# Current gain bound of a metal-base transistor

In a Si/Au/Ge metal-base transistor, electrons pass over a barrier from the silicon emitter into the gold base, cross the gold at high energy, and enter the germanium collector above a second barrier. The problems below build the common-base current gain $\alpha$ factor by factor and then find the largest common-emitter gain $\beta$ that reflection at the collector barrier permits.

**Conventions.** The axis $x$ is normal to the layers and points from emitter to collector. $J_E$, $J_B$ and $J_C$ are the magnitudes of the emitter, base and collector currents, with
$$J_E=J_B+J_C,\qquad \alpha=\frac{J_C}{J_E},\qquad \beta=\frac{J_C}{J_B}.$$
Leakage of the collector junction is set to zero.

**Premises.**

1. Electrons move along the normal, with zero transverse wave vector. They keep their energy until they scatter.
2. An electron that scatters in the base joins the base current. The mean free path for this is $\lambda$.
3. An electron reflected at the collector barrier is captured by the base. This is the *no-return premise*; Problem 5 lifts it.
4. The collector does not multiply carriers.
5. The collector barrier is an abrupt step between two regions of constant potential, each with a parabolic band.

## Problem 1. Four fractions in a row

Let $\alpha_E$ be the fraction of $J_E$ carried by electrons that enter the base over the emitter barrier. Let $T$ be the probability that an electron arriving at the collector barrier is transmitted, and $\alpha_C$ the fraction of transmitted electrons that reach the collector contact. The base has width $W_B$. Find $\alpha$, and express $\beta$ through it.

**Pause and predict.** If the base is made twice as wide, is the surviving fraction halved, or squared?

### Solution

Cut the base into $N$ equal slices. For large $N$, an electron scatters in one slice with probability $W_B/(N\lambda)$. It must survive every slice, and the slices act independently, so the surviving fraction is
$$\lim_{N\to\infty}\left(1-\frac{W_B}{N\lambda}\right)^N=e^{-W_B/\lambda}.$$
Doubling $W_B$ therefore squares the fraction.

Each of the four fractions refers to the electrons left over by the stage before it. Successive fractions multiply:
$$\boxed{\alpha=\alpha_E\,e^{-W_B/\lambda}\,T\,\alpha_C}$$

The base current is $J_B=J_E-J_C=(1-\alpha)J_E$, so
$$\beta=\frac{\alpha}{1-\alpha},\qquad \frac{d\beta}{d\alpha}=\frac{1}{(1-\alpha)^2}>0 .$$
A ceiling on $\alpha$ is thus also a ceiling on $\beta$. Since $\alpha_E$, $\alpha_C$ and the exponential are each at most 1, we have $\alpha\le T$. The next task is to find $T$.

## Problem 2. Transmission at the collector step

Place the step at $x=0$. The base has effective mass $m_1$ and normal wave number $k_1$; the collector has $m_2$ and $k_2$. Both wave numbers are real, because the electron's energy lies above the step. The envelope function obeys
$$-\frac{\hbar^2}{2}\frac{d}{dx}\left(\frac{1}{m(x)}\frac{d\psi}{dx}\right)+U(x)\psi=E\psi .$$
Find $T$ in terms of the normal velocities $v_i=\hbar k_i/m_i$.

**Pause and predict.** Which quantities must match at $x=0$ when the mass jumps there: $\psi$ and $\psi'$, or $\psi$ and $\psi'/m$?

### Solution

Integrate the equation over a short interval around $x=0$ and let the interval shrink. The terms with $U$ and $E$ are finite, so their integrals vanish. What remains says that $\psi'/m$ has no jump. A finite $\psi'$ also makes $\psi$ continuous. The second pair is the right one.

With an incident wave of unit amplitude,
$$\psi=e^{ik_1x}+r\,e^{-ik_1x}\ (x<0),\qquad \psi=t\,e^{ik_2x}\ (x>0).$$
The two conditions, the second multiplied by $\hbar/i$, read
$$1+r=t,\qquad v_1(1-r)=v_2t .$$
Insert the first into the second and solve:
$$r=\frac{v_1-v_2}{v_1+v_2},\qquad t=\frac{2v_1}{v_1+v_2}.$$

**Pause and predict.** For $v_2<v_1$ the amplitude $t$ exceeds 1. Are more electrons transmitted than arrive?

The probability current decides. For a plane wave of amplitude $A$ it is
$$j=\frac{\hbar}{m}\,\mathrm{Im}\left(\psi^*\psi'\right)=v|A|^2 .$$
On the base side the interference terms cancel, and the net current is $v_1(1-r^2)$. On the collector side it is $v_2t^2$. The transmission probability is the ratio of transmitted to incident current:
$$\boxed{T=\frac{v_2t^2}{v_1}=\frac{4v_1v_2}{(v_1+v_2)^2}}$$
The reflection probability is $R=r^2$, and
$$R+T=\frac{(v_1-v_2)^2+4v_1v_2}{(v_1+v_2)^2}=1 .$$
A large $t$ means a high density of slow electrons beyond the step. The factor $v_2/v_1$ turns that density back into a current no larger than the incident one.

## Problem 3. From transmission to a gain ceiling

Use $\alpha\le T$ to bound $\beta$. Then find the velocity ratio $\rho=v_2/v_1<1$ at which the ceiling equals a chosen gain $\beta_0$.

**Pause and predict.** The transmission does not change when $v_1$ and $v_2$ are exchanged. For which velocity ratio does the ceiling disappear?

### Solution

Since $\beta$ grows with $\alpha$, its ceiling is reached at $\alpha=T$:
$$\boxed{\beta\le\beta_{\max}=\frac{T}{1-T}=\frac{4v_1v_2}{(v_1-v_2)^2}=\frac{4\rho}{(1-\rho)^2}}$$
The denominator vanishes at $v_1=v_2$. There the reflection is zero and the step sets no limit. For every other pair of velocities, $T<1$ and the ceiling is finite.

To invert the relation, put $T=\beta_0/(1+\beta_0)$. Then $R=1/(1+\beta_0)$. For $\rho<1$ the reflection amplitude is positive, so
$$\frac{1-\rho}{1+\rho}=\frac{1}{\sqrt{1+\beta_0}}
\quad\Longrightarrow\quad
\rho=\frac{\sqrt{1+\beta_0}-1}{\sqrt{1+\beta_0}+1}.$$

A ceiling of 10 needs $\rho=$ 0.537. A ceiling of 100 needs $\rho=$ 0.819. On this branch
$$\frac{d\beta_{\max}}{d\rho}=\frac{4(1+\rho)}{(1-\rho)^3}>0,$$
so bringing the slower collector velocity closer to the base velocity raises the ceiling.

## Problem 4. Velocities from the band diagram

Measure energy from the bottom of the base band. The base Fermi energy is $E_F$. The emitter barrier $\phi_E$ and the collector barrier $\phi_C$ are the heights of the two semiconductor conduction-band edges at the interfaces above the base Fermi level, with $\phi_E>\phi_C$. Electrons enter the base exactly at the top of the emitter barrier. Express $\rho$ through these energies and the masses.

**Pause and predict.** The electron has an energy $\phi_E$ above the Fermi level. Is $\phi_E$ also its kinetic energy in the metal?

### Solution

It is not. Kinetic energy counts from the band bottom, so the Fermi energy must be added:
$$K_1=E_F+\phi_E .$$
The collector band edge lies at $E_F+\phi_C$, which leaves
$$K_2=\phi_E-\phi_C .$$
In a parabolic band $v_i=\sqrt{2K_i/m_i}$. Therefore
$$\boxed{\rho=\frac{v_2}{v_1}=\sqrt{\frac{m_1}{m_2}\,\frac{\phi_E-\phi_C}{E_F+\phi_E}}}$$

Three consequences follow.

**Equal masses.** With $m_1=m_2$ and $E_F+\phi_C>0$, we have $K_2<K_1$. Then $\rho<1$, and the potential step alone makes the ceiling finite.

**Small barrier difference.** As $\phi_E\to\phi_C$, $\rho$ tends to zero and $T/\rho\to4$. The transmission vanishes as the square root of $\phi_E-\phi_C$.

**Matched velocities.** Reflection vanishes when
$$\frac{m_2}{m_1}=\frac{\phi_E-\phi_C}{E_F+\phi_E}.$$
A light collector mass can thus offset the small kinetic energy in the collector.

**Pause and predict.** A higher emitter barrier speeds up the electron on both sides of the collector step. Does $\rho$ rise or fall?

Differentiate the energy ratio:
$$\frac{\partial}{\partial\phi_E}\left(\frac{\phi_E-\phi_C}{E_F+\phi_E}\right)=\frac{E_F+\phi_C}{(E_F+\phi_E)^2}>0 .$$
The ratio rises. As long as $\rho<1$, the gain ceiling rises with it.

## Problem 5. What happens to the reflected electrons?

Set $\alpha_E=\alpha_C=1$ and write $s=e^{-W_B/\lambda}$. Replace the no-return premise as follows: a reflected electron reaches the emitter interface without being captured with probability $q$. There it passes back into the emitter with probability $T_E$, or starts a new crossing with probability $1-T_E$. Probabilities add, so interference between crossings is left out. Find $\alpha$ and the gain for $W_B\ll\lambda$.

**Pause and predict.** If no electron is captured by the base, where can the base current come from?

### Solution

Start with one electron entering the base. It is collected on its first crossing with probability $sT$. It begins another crossing with probability
$$p=sqR(1-T_E).$$
The total probability of collection is a geometric series:
$$C=sT\left(1+p+p^2+\dots\right)=\frac{sT}{1-p}.$$
In the same way, the total probability of return to the emitter is
$$B=\frac{sqRT_E}{1-p}.$$
Returned electrons reduce the emitter current, so its net value per entering electron is
$$1-B=\frac{1-sqR(1-T_E)-sqRT_E}{1-p}=\frac{1-sqR}{1-p}.$$
The common denominator and $T_E$ both drop out of the ratio:
$$\boxed{\alpha=\frac{C}{1-B}=\frac{sT}{1-sqR}}$$

With $q=0$ this is $\alpha=sT$, the product of Problem 1. Now let $s\to1$ at fixed $q<1$. Using $T=1-R$,
$$\alpha\to\frac{T}{1-qR},\qquad \beta\to\frac{T}{R(1-q)}=\frac{\beta_{\max}}{1-q}.$$

This settles the prediction. For $q\to1$ the base captures nothing, $\alpha$ tends to 1, and the ceiling disappears, even though the step still reflects. Reflection lowers the current gain through the capture of the reflected electrons. The limit $\alpha\to T$ for $W_B/\lambda\to0$ therefore belongs to the no-return premise, $q=0$.

## Problem 6. The Si/Au/Ge transistor

Apply the result to a model of the Si/Au/Ge transistor at 300 K. The band gaps are compiled values for 300 K (Wing 2021): 1.12 eV for Si and 0.66 eV for Ge. The other parameters are assumed:

- At both interfaces the barrier is a fraction 0.65 of the semiconductor's gap.
- The base is a free-electron band with Fermi energy 5.5 eV and the free-electron mass $m_e$.
- The collector has one isotropic valley at zero transverse wave vector, with mass $m_2=$ 0.2 $m_e$.
- The mean free path in the base is 20 nm.

Find (a) the gain ceiling, (b) the gain for a base 10 nm wide and the width at which $\beta=1$, (c) the effect of the assumed collector mass, and (d) two ways to reach a ceiling of 10.

**Pause and predict.** The electron enters the collector with far less kinetic energy than it had in the base, but also with a smaller mass. Which side is faster?

### Solution

**(a) The ceiling.** The barriers are
$$\phi_E=fE_g(\mathrm{Si}),\qquad \phi_C=fE_g(\mathrm{Ge}),$$
which gives $\phi_E=$ 0.728 eV and $\phi_C=$ 0.429 eV. The kinetic energies are $K_1=$ 6.23 eV in the base and $K_2=$ 0.299 eV in the collector.

The velocities follow as $v_1=$ 1.48 × 10⁶ m/s and $v_2=$ 7.25 × 10⁵ m/s. The base side is faster, and $\rho=$ 0.490. Then
$$T=\frac{4\rho}{(1+\rho)^2}$$
equals 0.883, and the reflection probability is 0.117. More than a tenth of the arriving electrons turn back.

With the no-return premise, $\alpha$ cannot exceed 0.883, however thin the base is made relative to $\lambda$. The gain ceiling of the model is
$$\beta_{\max}=\frac{4\rho}{(1-\rho)^2},$$
or 7.53.

**(b) A base of finite width.** Set $\alpha_E=\alpha_C=1$, which gives the largest gain at the chosen width. The surviving fraction is 0.607, so $\alpha=$ 0.535 and $\beta=$ 1.15.

**Pause and predict.** Which value of $\alpha$ marks $\beta=1$?

From $\beta=\alpha/(1-\alpha)$, it is $\alpha=1/2$. Solving $e^{-W_B/\lambda}T=1/2$ gives
$$W_B=\lambda\ln(2T).$$
This is 11.4 nm. A wider base has $\beta<1$ in this model. Without reflection the width would be $\lambda\ln2$, or 13.9 nm.

How much gain can a thinner base bring? The figure shows $\beta$ against $W_B$ with and without reflection at the collector step, for $\lambda=$ 20 nm, $\alpha_E=\alpha_C=1$ and no return of reflected electrons. As the base gets thinner, the gain without reflection keeps rising, while the gain with reflection levels off below the ceiling of 7.53.

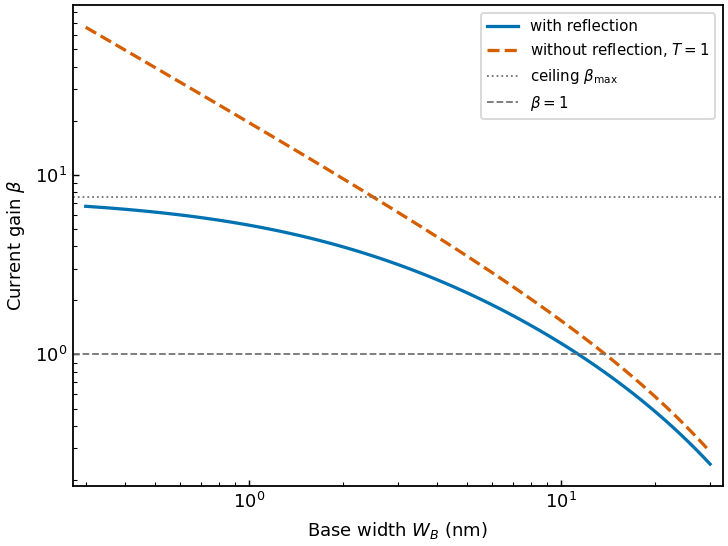

**(c) The collector mass.** Keep all energies and vary the assumed mass:

| $m_2/m_e$ | $\rho$ | $T$ | $\beta_{\max}$ |
|---|---|---|---|
| 0.1 | 0.693 | 0.967 | 29.4 |
| 0.2 | 0.490 | 0.883 | 7.53 |
| 0.5 | 0.310 | 0.722 | 2.60 |
| 1 | 0.219 | 0.590 | 1.44 |

A heavier collector mass lowers $v_2$, moves $\rho$ further below 1, and lowers the ceiling. The numerical bound thus belongs to the chosen model mass.

**(d) Two ways to a higher ceiling.** Return to $m_2=$ 0.2 $m_e$. Problem 3 gives the required ratio, $\rho=$ 0.537. With $\phi_E$ fixed, the formula of Problem 4 gives
$$\phi_C=\phi_E-\frac{m_2}{m_1}\rho^2\,(E_F+\phi_E).$$
The collector barrier must fall from 0.429 eV to 0.369 eV.

The other way leaves the barriers alone and lets reflected electrons return. For $W_B\ll\lambda$, Problem 5 gives $\beta_{\max}/(1-q)$ as the gain, so
$$q=1-\frac{\beta_{\max}}{\beta_0}.$$
With $\beta_0=$ 10, this return probability is 0.247. The first way reduces reflection at the step; the second reduces the capture of the electrons that the step reflects.